Guidance equation, equivariance and Gaussian trajectories

1. Premises and conventions

In the de Broglie–Bohm theory the state of a particle is a pair: a wave function and a position. The wave function obeys the Schrödinger equation and determines the velocity of the position.

The particle has mass m and moves in d dimensions, with d = 1, 2 or 3. Lower-case x is the spatial argument of a field, and capital X is the position of the particle. A star denotes complex conjugation, ∂ₜ and ∂ₓ denote partial derivatives, and an integral without limits extends over all space. We consider a time interval 0 ≤ t ≤ T and adopt four premises.

P1 (wave dynamics). The particle is nonrelativistic and has a scalar wave function ψ(x,t), smooth in x and t and normalised to ∫|ψ|² dx = 1. It obeys

iħ ∂ₜψ = −(ħ²/2m) ∇²ψ + Vψ,   (1)

where the potential V is real.

P2 (guidance). The particle has a position X(t) at each time, and this position obeys the guidance equation

dX/dt = v(X(t),t),   v = (ħ/m) Im(∇ψ/ψ).   (2)

The velocity field v is defined on the open set Ωₜ of points at which ψ(x,t) ≠ 0.

P3 (existence of the motion). Every solution of (2) can be continued forwards and backwards over the whole time interval without reaching a zero of ψ or escaping to infinity. For the Gaussian packet this premise will be verified directly.

P4 (ensemble). An ensemble consists of copies of the system with the same wave function and different positions. The initial positions have a smooth, normalised probability density ρ(x,0) on Ω₀. No member is created or removed as time passes.

These premises impose no relation between ρ and ψ. To keep the two densities apart we write n = |ψ|², and we reserve ρ for the distribution of the positions. Outside Ωₜ there are no members, and we set ρ = 0 there.

2. The current and the velocity field

Multiply (1) by ψ* and subtract from the result its complex conjugate. Because V is real, the terms V|ψ|² cancel, leaving

iħ (ψ* ∂ₜψ + ψ ∂ₜψ*) = −(ħ²/2m)(ψ* ∇²ψ − ψ ∇²ψ*).

The bracket on the left is ∂ₜn. The bracket on the right is the divergence of ψ*∇ψ − ψ∇ψ*, since the two terms ∇ψ*·∇ψ produced by the product rule cancel. Using ψ*∇ψ − ψ∇ψ* = 2i Im(ψ*∇ψ) and dividing by iħ, we obtain

∂ₜn + ∇·j = 0,   j = (ħ/m) Im(ψ*∇ψ).   (3)

On Ωₜ we may write ψ*∇ψ = n ∇ψ/ψ. The factor n is real and can be taken out of the imaginary part, so j = nv with the v of (2). Hence

∂ₜn + ∇·(nv) = 0.   (4)

The guidance velocity is therefore the current divided by the density |ψ|². Equation (3) does not by itself single out this velocity. In three dimensions, adding the curl of any smooth vector field to j leaves the continuity equation unchanged, because the divergence of a curl vanishes, while it changes the quotient j/n. For this reason (2) stands as a premise.

Near any point of Ωₜ we can write ψ = |ψ| exp(iS/ħ) with a smooth real function S. Then ∇ψ/ψ = ∇ ln|ψ| + (i/ħ)∇S, and (2) becomes

v = ∇S/m.   (5)

The velocity is thus set by the gradient of the phase. It is unchanged when ψ is multiplied by a nonzero constant, and it vanishes at an instant at which ψ is real.

Two further properties of (2) are needed to describe a beam. The first concerns products. Let V be a sum of terms, each depending on one Cartesian coordinate. A product ψ = ψ₁(x₁,t) ψ₂(x₂,t) ψ₃(x₃,t) of solutions of the three one-dimensional Schrödinger equations then solves (1), because each kinetic term and each potential term acts on a single factor. In the first component of ∇ψ/ψ the factors ψ₂ and ψ₃ cancel, and likewise for the other components. Each coordinate of the particle therefore obeys the one-dimensional guidance equation of its own factor.

The second concerns uniform motion. Let ψ solve (1) with V = 0. For a constant velocity u, define

ψᵤ(x,t) = exp(iθ) ψ(x − ut, t),   θ = (m u·x − m u²t/2)/ħ.

Differentiation gives

iħ ∂ₜψᵤ = exp(iθ) [(m u²/2)ψ − iħ u·∇ψ + iħ ∂ₜψ],

−(ħ²/2m) ∇²ψᵤ = exp(iθ) [(m u²/2)ψ − iħ u·∇ψ − (ħ²/2m) ∇²ψ],

with ψ and its derivatives evaluated at (x − ut, t). The right-hand sides agree by (1), so ψᵤ is also a free solution. Since ∇θ = mu/ħ, its velocity field is

vᵤ(x,t) = u + v(x − ut, t).   (6)

If X(t) is a trajectory of ψ, it follows that X(t) + ut is a trajectory of ψᵤ.

3. Transport of an ensemble

Let X(a,t) be the solution of (2) that starts at the point a of Ω₀. The field v is smooth wherever ψ ≠ 0, and hence locally Lipschitz continuous. By the Picard–Lindelöf theorem a single trajectory passes through each point at each time, so two different trajectories cannot meet. Solutions of a smooth differential equation also depend smoothly on their initial values. Together with P3, this makes a ↦ X(a,t) a smooth one-to-one map of Ω₀ onto Ωₜ with a smooth inverse. We call this map the flow.

The flow changes volumes by the factor J(a,t) = det M, where M is the matrix with entries Mᵢₖ = ∂Xᵢ/∂aₖ. Differentiating (2) with respect to aₖ and using the chain rule gives dM/dt = BM, where Bᵢₖ = ∂vᵢ/∂xₖ is evaluated on the trajectory. Jacobi's formula for the derivative of a determinant, with the cyclic property of the trace, then yields

dJ/dt = J tr(M⁻¹BM) = J tr B = J ∇·v.   (7)

At t = 0 the flow is the identity and J = 1. By (7), J is the exponential of the time integral of ∇·v along the trajectory, so it is positive.

Take any region A of Ω₀, and let Aₜ be its image under the flow. By P4 the members found in Aₜ at time t are those that started in A. The integral of ρ(x,t) over Aₜ therefore equals the integral of ρ(a,0) over A. The substitution x = X(a,t), dx = J da turns the first integral into the integral of ρ(X(a,t),t) J(a,t) over A. Since A is arbitrary and the integrands are continuous,

ρ(X(a,t),t) J(a,t) = ρ(a,0).   (8)

To put this in local form, introduce the derivative along a trajectory,

D = ∂ₜ + v·∇,

for which the chain rule and (2) give d/dt [g(X(a,t),t)] = Dg for any smooth field g. Differentiating (8) with respect to time and using (7), we find J (Dρ + ρ ∇·v) = 0. Because J > 0 and v·∇ρ + ρ ∇·v = ∇·(ρv), this is the continuity equation

∂ₜρ + ∇·(ρv) = 0.   (9)

The steps can be reversed. For any smooth solution of (9), the product ρJ has zero time derivative along each trajectory, and (8) follows. Thus (8) and (9) are equivalent, and a solution of (9) is determined by its initial values.

4. Equivariance

Equations (4) and (9) have the same form and contain the same velocity field. The first came from the Schrödinger equation and the second from following the members of the ensemble. In terms of D they read

Dn = −n ∇·v,   Dρ = −ρ ∇·v.   (10)

On Ωₜ, where n > 0, define the ratio

f(x,t) = ρ(x,t)/|ψ(x,t)|².

The operator D is a first-order derivative and obeys the quotient rule. With (10),

Df = (n Dρ − ρ Dn)/n² = (−nρ ∇·v + ρn ∇·v)/n² = 0.

The ratio is therefore constant along every trajectory:

f(X(a,t),t) = f(a,0).   (11)

This holds for any smooth density that obeys (9), whatever its initial form. Where the flow expands a volume element, it dilutes ρ and |ψ|² by the same factor, and their ratio is unaffected.

An ensemble with ρ = |ψ|² is said to be in quantum equilibrium. If this holds at t = 0, then f(a,0) = 1 for all a in Ω₀. Every point of Ωₜ lies on a trajectory that started in Ω₀, so (11) gives f = 1 throughout Ωₜ. Outside Ωₜ both densities vanish. Under P1 to P4 we have proved that

ρ(x,0) = |ψ(x,0)|² implies ρ(x,t) = |ψ(x,t)|² for 0 ≤ t ≤ T.   (12)

This property is called equivariance: transporting the density |ψ(x,0)|² with the flow gives the same result as evolving ψ with (1) and then taking its squared modulus.

Two consequences follow from the fact that n, being a solution of the continuity equation, itself satisfies (8):

n(X(a,t),t) J(a,t) = n(a,0).   (13)

First, measure the departure from equilibrium by Δ(t) = ∫|ρ − n| dx, which is the integral of n |f − 1| over Ωₜ. Substituting x = X(a,t) and using (11) and (13) turns it into the integral of n(a,0) |f(a,0) − 1| over Ω₀. Hence

Δ(t) = Δ(0).   (14)

An ensemble that starts out of equilibrium keeps its distance from equilibrium in this measure. The initial equality in (12) is thus an additional condition on the ensemble, which the dynamics preserves.

Second, in one dimension two trajectories cannot exchange their order, since by continuity they would have to meet. The points of Ωₜ to the left of X(a,t) are therefore the images of the points of Ω₀ to the left of a. Let F(x,t) be the integral of n from −∞ to x. Integrating (13) over all starting points to the left of a gives

F(X(a,t),t) = F(a,0).   (15)

Each trajectory keeps a fixed fraction of |ψ|² on its left, and the weight between any two trajectories is constant.

5. The free Gaussian packet

Now take d = 1 and V = 0, with the initial state

ψ(x,0) = (2πσ₀²)^(−1/4) exp(−x²/(4σ₀²)).   (16)

Our convention is that σ₀ is the standard deviation of |ψ|² at t = 0. To evolve this state we use the Gaussian integral

∫ exp(−Cq² + iqy) dq = √(π/C) exp(−y²/(4C)),   (17)

valid for real y and Re C > 0, with the principal branch of the square root.

Define the Fourier amplitude by φ(k) = (2π)^(−1/2) ∫ ψ(x,0) exp(−ikx) dx. Equation (17) with C = 1/(4σ₀²) and y = −k gives

φ(k) = (2σ₀²/π)^(1/4) exp(−σ₀²k²).   (18)

The density |φ|² is a Gaussian in k with mean zero and variance 1/(4σ₀²). The momentum p = ħk therefore has mean zero, which is what we mean by a packet at rest, and standard deviation ħ/(2σ₀).

By (1), each plane wave exp(ikx) acquires the factor exp(−iħk²t/(2m)). Introduce the spreading time τ and the dimensionless time s,

τ = 2mσ₀²/ħ,   s = t/τ = ħt/(2mσ₀²).   (19)

Then ħk²t/(2m) = σ₀²k²s, and the superposition of the plane waves is

ψ(x,t) = (2π)^(−1/2) (2σ₀²/π)^(1/4) ∫ exp[−σ₀²(1 + is)k² + ikx] dk.

Here C = σ₀²(1 + is) has a positive real part, so (17) applies and gives

ψ(x,t) = (2πσ₀²)^(−1/4) (1 + is)^(−1/2) exp[−x²/(4σ₀²(1 + is))].   (20)

To take the squared modulus, use 1/(1 + is) = (1 − is)/(1 + s²) and |1 + is| = √(1 + s²). The result is

n(x,t) = (2πσ²)^(−1/2) exp(−x²/(2σ²)),   (21)

where

σ(t) = σ₀ b(t),   b(t) = √(1 + s²).   (22)

The density remains a normalised Gaussian centred at the origin, and its width grows by the factor b.

6. The trajectories

The logarithmic derivative of (20) is

∂ₓψ/ψ = −x/(2σ₀²(1 + is)) = −x(1 − is)/(2σ₀²(1 + s²)).

Its imaginary part is xs/(2σ₀²(1 + s²)). Multiplying by ħ/m and using ħ/(2mσ₀²) = 1/τ, we find

v(x,t) = (x/τ) s/(1 + s²) = xt/(τ² + t²).   (23)

The guidance equation is now linear in X. The starting point a = 0 gives the solution X = 0, which no other trajectory can meet. For a ≠ 0 we may therefore divide by X and integrate:

ln(X/a) = ∫₀ᵗ t′ dt′/(τ² + t′²) = (1/2) ln(1 + t²/τ²).

With a = X(0) and the definition of τ, the trajectories are

X(t) = X(0) √(1 + (ħt/(2mσ₀²))²).   (24)

The wave function (20) has no zeros, and (24) is finite at every finite time and maps the real line onto itself. Premise P3 is thus satisfied for every T.

Equation (24) says that X = ab(t): the flow is a uniform dilation, with J = b. Each particle keeps the value of X/σ with which it started. This agrees with (15), since by (21) the cumulative weight F is a function of the single variable x/σ.

We can also see the constancy of f directly. For an arbitrary initial density, (8) gives ρ(x,t) = ρ(x/b,0)/b. Equation (21) shows that n(x,t) = n(x/b,0)/b. Dividing, we get f(x,t) = f(x/b,0), which is (11). In particular, let the initial positions have a centred Gaussian distribution of standard deviation κσ₀, with κ > 0. At time t they have a Gaussian distribution of standard deviation κσ(t), and

f(x,t) = (1/κ) exp[−(1/κ² − 1) x²/(2σ²)].   (25)

Equilibrium is the case κ = 1. For any κ, integration of this Gaussian ρ gives the fraction of members with |X| ≤ ξσ(t), for a fixed ξ > 0, as

W = erf(ξ/(κ√2)),   (26)

where erf(y) = (2/√π) ∫₀ʸ exp(−q²) dq. This fraction does not depend on time.

Differentiating (24) gives the velocity and the acceleration of a particle:

dX/dt = (a/τ) s/√(1 + s²),   d²X/dt² = a/(τ²b³).   (27)

Every particle starts at rest. Those with a ≠ 0 then accelerate away from the centre although V = 0, and as t → ∞ their velocity tends to a/τ. Their paths are the hyperbolas X²/a² − t²/τ² = 1, with asymptotes X = at/τ.

In equilibrium, a is Gaussian with mean zero and standard deviation σ₀. By (27), the quantity m dX/dt is then Gaussian with mean zero and standard deviation

(mσ₀/τ) s/√(1 + s²) = (ħ/(2σ₀)) s/√(1 + s²).   (28)

At finite times this is smaller than the width ħ/(2σ₀) of the momentum distribution found from (18). In the limit t → ∞ the two widths coincide, and so do the two Gaussian distributions. The limiting value of mX/t, which is ma/τ, therefore has the quantum momentum distribution of the initial state.

7. Numerical illustration: a cold neutron behind a slit

A neutron, of mass m = 1.675 × 10⁻²⁷ kg, leaves a slit of width w = 20 μm at t = 0. Let x be the coordinate across the slit, y the coordinate along it and z the coordinate along the beam, with the origin at the centre of the slit. We take an assumed de Broglie wavelength λ = 2 nm. The beam speed is then v₀ = 2πħ/(mλ) = 198 m/s, and the corresponding kinetic energy is mv₀²/2 = 0.205 meV.

The model assumes a scalar wave function, V = 0 behind the slit, and an initial state that is a product of three Gaussians, the z factor being set in motion with speed v₀ as in Section 2. For the x factor we assume the form (16), with the variance of a uniform distribution across the slit. That variance is the integral of x²/w from −w/2 to w/2, which equals w²/12, so

σ₀ = w/√12 = 5.77 μm.

The numbers that follow belong to this Gaussian model. By the product property of Section 2, the x motion obeys (24) whatever the widths of the other two factors. Its time scale is

τ = 2mσ₀²/ħ = 1.06 ms.

By (6) and (24), a particle that starts at the centre of the z factor stays at that centre and has the coordinate z = v₀t. Eliminating t, we obtain its path in the x–z plane:

X(z) = a √(1 + (z/z₀)²),   z₀ = v₀τ = 4πσ₀²/λ = 0.209 m.   (29)

At z = z₀ the packet has widened by the factor √2. The table follows the packet to a plane at L = 5 m. Its last two columns refer to the trajectory that starts at the edge of the slit, a = w/2, and are calculated from (24) and (27).

z (m) | t (ms) | σ (μm) | X (μm) | dX/dt (mm/s)
0 | 0 | 5.77 | 10 | 0
0.1 | 0.506 | 6.40 | 11.1 | 4.07
0.5 | 2.53 | 14.9 | 25.9 | 8.71
2 | 10.1 | 55.4 | 96.0 | 9.39
5 | 25.3 | 138 | 239 | 9.44

The transverse velocity on this trajectory approaches w/(2τ) = 9.44 mm/s. In equilibrium the limiting transverse velocities have the standard deviation σ₀/τ = 5.45 mm/s. Since |ψ|² is a product, the same holds for the members that start at the centre of the z factor. For these members, dividing by v₀ gives the spread of the limiting slopes dX/dz, which is λ/(4πσ₀) = 2.76 × 10⁻⁵.

The paths leave the slit parallel to the beam, bend outwards over a distance of order z₀ = 0.209 m and then approach straight lines through the centre of the slit, without ever crossing. The figure shows (29) for w = 20 μm and λ = 2 nm with the starting points a = w/8, σ₀ and w/2, together with the asymptote X = wz/(2z₀) of the edge trajectory. Because the flow is a uniform dilation, the path that starts at σ₀ also traces the width σ of the packet.

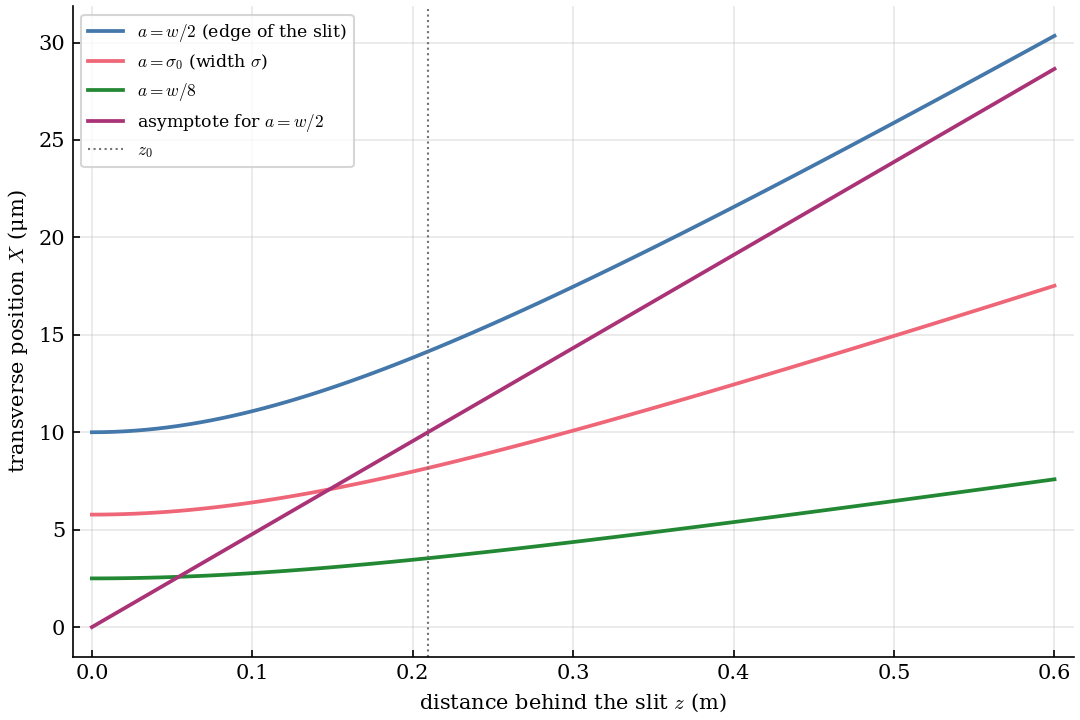

When the centre of the packet reaches L, the dimensionless time is s = 23.87 and the dilation factor is b = 23.89. The two trajectories that start at ±w/2 have ξ = √3. By (26) with κ = 1, they enclose 91.7 per cent of an equilibrium ensemble, the remainder lying in the tails of the model Gaussian. The same members that start within 10 μm of the plane x = 0 are found within 239 μm of it after the flight. The whole ensemble then has the distribution |ψ|², with standard deviation 138 μm.

For comparison, keep the same wave function and take a narrower ensemble with an assumed κ = 0.5. Its members move along the same family of trajectories, but the two edge trajectories now enclose 99.95 per cent of them, and the standard deviation after the flight is κσ = 69.0 μm. By (25), the ratio ρ/|ψ|² equals 2.0 on the central trajectory and 0.0222 on each edge trajectory, both at the slit and 5 m behind it.